# Radius beyond which a spinning rinse film removes particles

**Statement.** A wafer spins at angular velocity $\omega$ and carries a steady, laminar, axisymmetric liquid film fed at the centre with volume flow rate $Q$. The liquid has density $\rho$ and kinematic viscosity $\nu$. Particles leave the surface where the wall shear stress exceeds a threshold $\tau_c$, the same for all of them. To leading order in the film parameter $E=\omega h^2/\nu$, with $h$ the local film thickness, the wall shear stress is

$$\tau_0(r)=\rho\left(\frac{3\nu Q}{2\pi}\right)^{1/3}\omega^{4/3}r^{1/3},$$

and removal takes place at

$$r>r_c=\frac{2\pi\,\tau_c^3}{3\,\nu\,Q\,\rho^3\,\omega^4}.$$

**Premises and conventions.** The radius $r$ is measured from the rotation axis and the height $z$ from the wafer. Velocities $u$ (radial), $v$ (azimuthal, positive in the sense of rotation) and $w$ (normal) refer to the frame that turns with the wafer. The liquid is Newtonian and does not slip at $z=0$. The free surface at $z=h$ bears no shear stress. The film is thin, $h\ll r$, so radial derivatives in the viscous term are dropped. Pressure gradients from gravity and surface tension are dropped too. The formulas apply outside the zone where the feed jet lands, and the film covers the wafer out to its edge.

## Problem 1: Velocity and thickness of the film

Show that, to leading order in $E$,

$$u=\frac{\omega^2 r}{\nu}\left(hz-\frac{z^2}{2}\right),\qquad h=h_0(r)=\left(\frac{3\nu Q}{2\pi\omega^2r^2}\right)^{1/3}.$$

**Solution.** At leading order the centrifugal acceleration balances viscous friction:

$$\nu\,\frac{\partial^2u}{\partial z^2}=-\omega^2r .$$

One integration with $\partial u/\partial z=0$ at $z=h$ gives $\partial u/\partial z=(\omega^2r/\nu)(h-z)$. A second one with $u=0$ at $z=0$ gives the stated profile.

In steady flow the same volume crosses every cylinder around the axis:

$$Q=2\pi r\int_0^h u\,dz=\frac{2\pi\omega^2r^2h^3}{3\nu}.$$

Solving for $h$ gives $h_0$. The film thins outward as $r^{-2/3}$.

## Problem 2: Wall shear stress

Show that the liquid exerts the outward shear stress $\tau_0(r)$ of the statement on the wafer.

**Solution.** The dynamic viscosity is $\rho\nu$, so

$$\tau_0=\rho\nu\left.\frac{\partial u}{\partial z}\right|_{z=0}=\rho\,\omega^2r\,h_0 .$$

This is the centrifugal force on the liquid above a unit area. Inserting $h_0$ gives

$$\tau_0=\rho\,\omega^2r\left(\frac{3\nu Q}{2\pi}\right)^{1/3}\omega^{-2/3}r^{-2/3}
=\rho\left(\frac{3\nu Q}{2\pi}\right)^{1/3}\omega^{4/3}r^{1/3}.$$

The centrifugal acceleration grows as $r$ while the thickness falls as $r^{-2/3}$. Their product therefore rises as $r^{1/3}$.

## Problem 3: Threshold radius

Show that removal takes place outside $r_c$, and find the changes of speed or flow rate that halve $r_c$.

**Solution.** Since $\tau_0$ increases with $r$, the condition $\tau_0>\tau_c$ selects the region outside one circle. Both sides are positive, so cubing preserves the inequality:

$$\rho^3\,\frac{3\nu Q}{2\pi}\,\omega^4\,r>\tau_c^3
\quad\Longrightarrow\quad
r>\frac{2\pi\tau_c^3}{3\nu Q\rho^3\omega^4}=r_c .$$

On a wafer of radius $R_w$ a removal zone exists if $r_c<R_w$, which is the same as $\tau_c<\tau_0(R_w)$.

At fixed $\tau_c$, $\rho$ and $\nu$, the radius scales as $r_c\propto Q^{-1}\omega^{-4}$. It is halved by doubling $Q$ or by multiplying $\omega$ by $2^{1/4}$.

## Problem 4: Coriolis force and inertia

Show that the magnitude of the wall shear stress, including terms of order $E^2$, is

$$|\tau|=\tau_0\left(1-\frac{22}{315}E^2\right),$$

and that the threshold radius becomes

$$r_c'=r_c\left(1+\frac{22}{105}E_c^2\right),$$

where $E_c$ is $E$ at $r_c$, evaluated with $h_0$.

**Solution.** Let $y=z/h$ and $F(y)=y-y^2/2$. The leading radial velocity is then $u=\omega rE\,F(y)$.

*Azimuthal flow.* The Coriolis force makes the liquid lag behind the wafer. At leading order $\nu\,\partial^2v/\partial z^2=2\omega u$, whose solution is

$$v=2\omega rE^2G(y),\qquad G=\frac{y^3}{6}-\frac{y^4}{24}-\frac y3 .$$

It satisfies $G''=F$, $G(0)=0$ and $G'(1)=0$. From $G'(0)=-\tfrac13$ the azimuthal wall stress is

$$\tau_\varphi=-\frac23E\,\tau_0 .$$

*Radial inertia.* The leading flow rate below a surface of constant $y$ does not depend on $r$, so these surfaces are stream surfaces. Along them $u\propto rE\propto r^{-1/3}$, which gives

$$u\frac{\partial u}{\partial r}+w\frac{\partial u}{\partial z}=-\frac{u^2}{3r}.$$

The radial balance through relative order $E^2$ is

$$\nu\frac{\partial^2u}{\partial z^2}=-\omega^2r-2\omega v-\frac{u^2}{3r}.$$

The term $v^2/r$ is of relative order $E^4$ and drops out. Writing $u=\omega rE\,(F+E^2U)$ leads to

$$U''=-S,\qquad S=\frac{F^2}{3}+4G,\qquad U(0)=0,\quad U'(1)=0 .$$

*Two integrals.* The slope at the wall is

$$U'(0)=\int_0^1S\,dy=-\frac{22}{45}.$$

Two integrations by parts, with $F''=-1$, give the change in flow rate:

$$\int_0^1U\,dy=\int_0^1SF\,dy=-\frac{62}{315}.$$

*Thickness and stress.* Fixed $Q$ requires $h^3\left(\tfrac13-\tfrac{62}{315}E^2\right)=\tfrac13h_0^3$. To order $E^2$ this means $h=h_0\left(1+\tfrac{62}{315}E^2\right)$. The radial stress follows:

$$\tau_r=\rho\omega^2rh\left(1-\frac{22}{45}E^2\right)=\tau_0\left(1-\frac{92}{315}E^2\right).$$

Combining the two components,

$$|\tau|=\sqrt{\tau_r^2+\tau_\varphi^2}
=\tau_0\left[1+\left(\frac29-\frac{92}{315}\right)E^2\right]
=\tau_0\left(1-\frac{22}{315}E^2\right).$$

*Radius.* Since $\tau_0\propto r^{1/3}$, a relative deficit $\delta$ in stress is made up, to first order, by a relative increase $3\delta$ in radius. With $\delta=\tfrac{22}{315}E_c^2$ this is the stated $r_c'$.

## Problem 5: A GaAs wafer in dilute ammonia

A GaAs wafer of diameter 150 mm spins at 800 revolutions per minute under dilute ammonia fed at 3 cm³/s. The model liquid has an assumed density of 1000 kg/m³ and an assumed kinematic viscosity of 1.0 mm²/s. The particles have an assumed removal threshold $\tau_c$ of 15 Pa. Find the removal zone.

**Solution.** The wafer material and the chemistry of the liquid enter the model through $\tau_c$, $\rho$ and $\nu$. With $N$ the number of revolutions per unit time, $\omega=2\pi N$ is 83.8 rad/s.

First, the stress at the wafer edge is $\tau_0(R_w)$ = 17.4 Pa. It exceeds $\tau_c$, so a removal zone exists.

The formulas of Problems 1, 3 and 4 then give:

| Quantity | Value |
|---|---|
| Threshold radius $r_c$, leading order | 47.8 mm |
| Film thickness $h_0(r_c)$ | 44.7 µm |
| Film parameter $E_c$ | 0.167 |
| Threshold radius $r_c'$, through order $E_c^2$ | 48.1 mm |

Where the formulas apply, the removal zone is the ring between $r_c'$ and the wafer edge. Its share of the wafer area is

$$1-\left(\frac{r_c'}{R_w}\right)^2,$$

which equals 58.8 %. 

These values belong to the model with its assumed threshold and liquid properties. Because $r_c\propto\tau_c^3$, a threshold higher by the factor $\tau_0(R_w)/\tau_c$ = 1.16 moves the leading-order radius $r_c$ to the wafer edge.

At 800 revolutions per minute the wall shear stress crosses the threshold partway out on the wafer; at 900 it does so closer to the axis, and at 700 it stays below the threshold right out to the edge. The curves show the leading-order stress $\tau_0(r)$ from a radius of 20 mm to the wafer edge, with $Q$ = 3 cm³/s, $\rho$ = 1000 kg/m³, $\nu$ = 1.0 mm²/s and $\tau_c$ = 15 Pa held fixed.

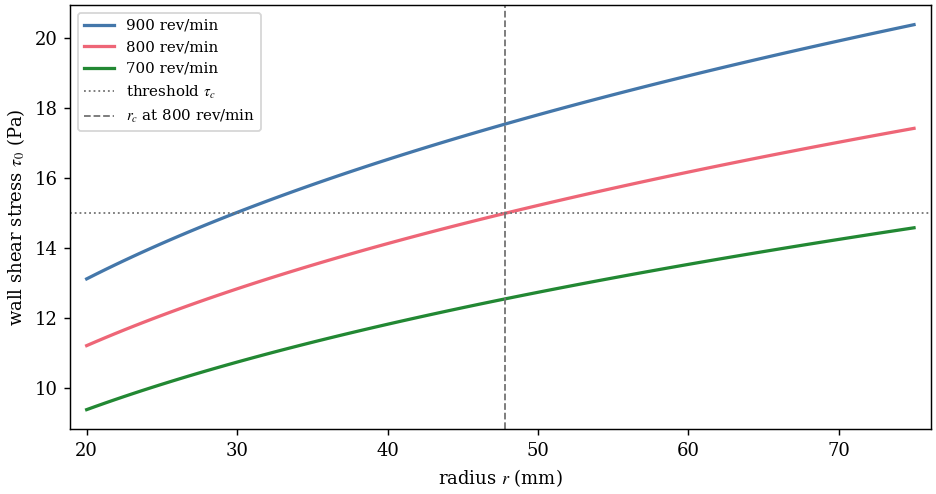

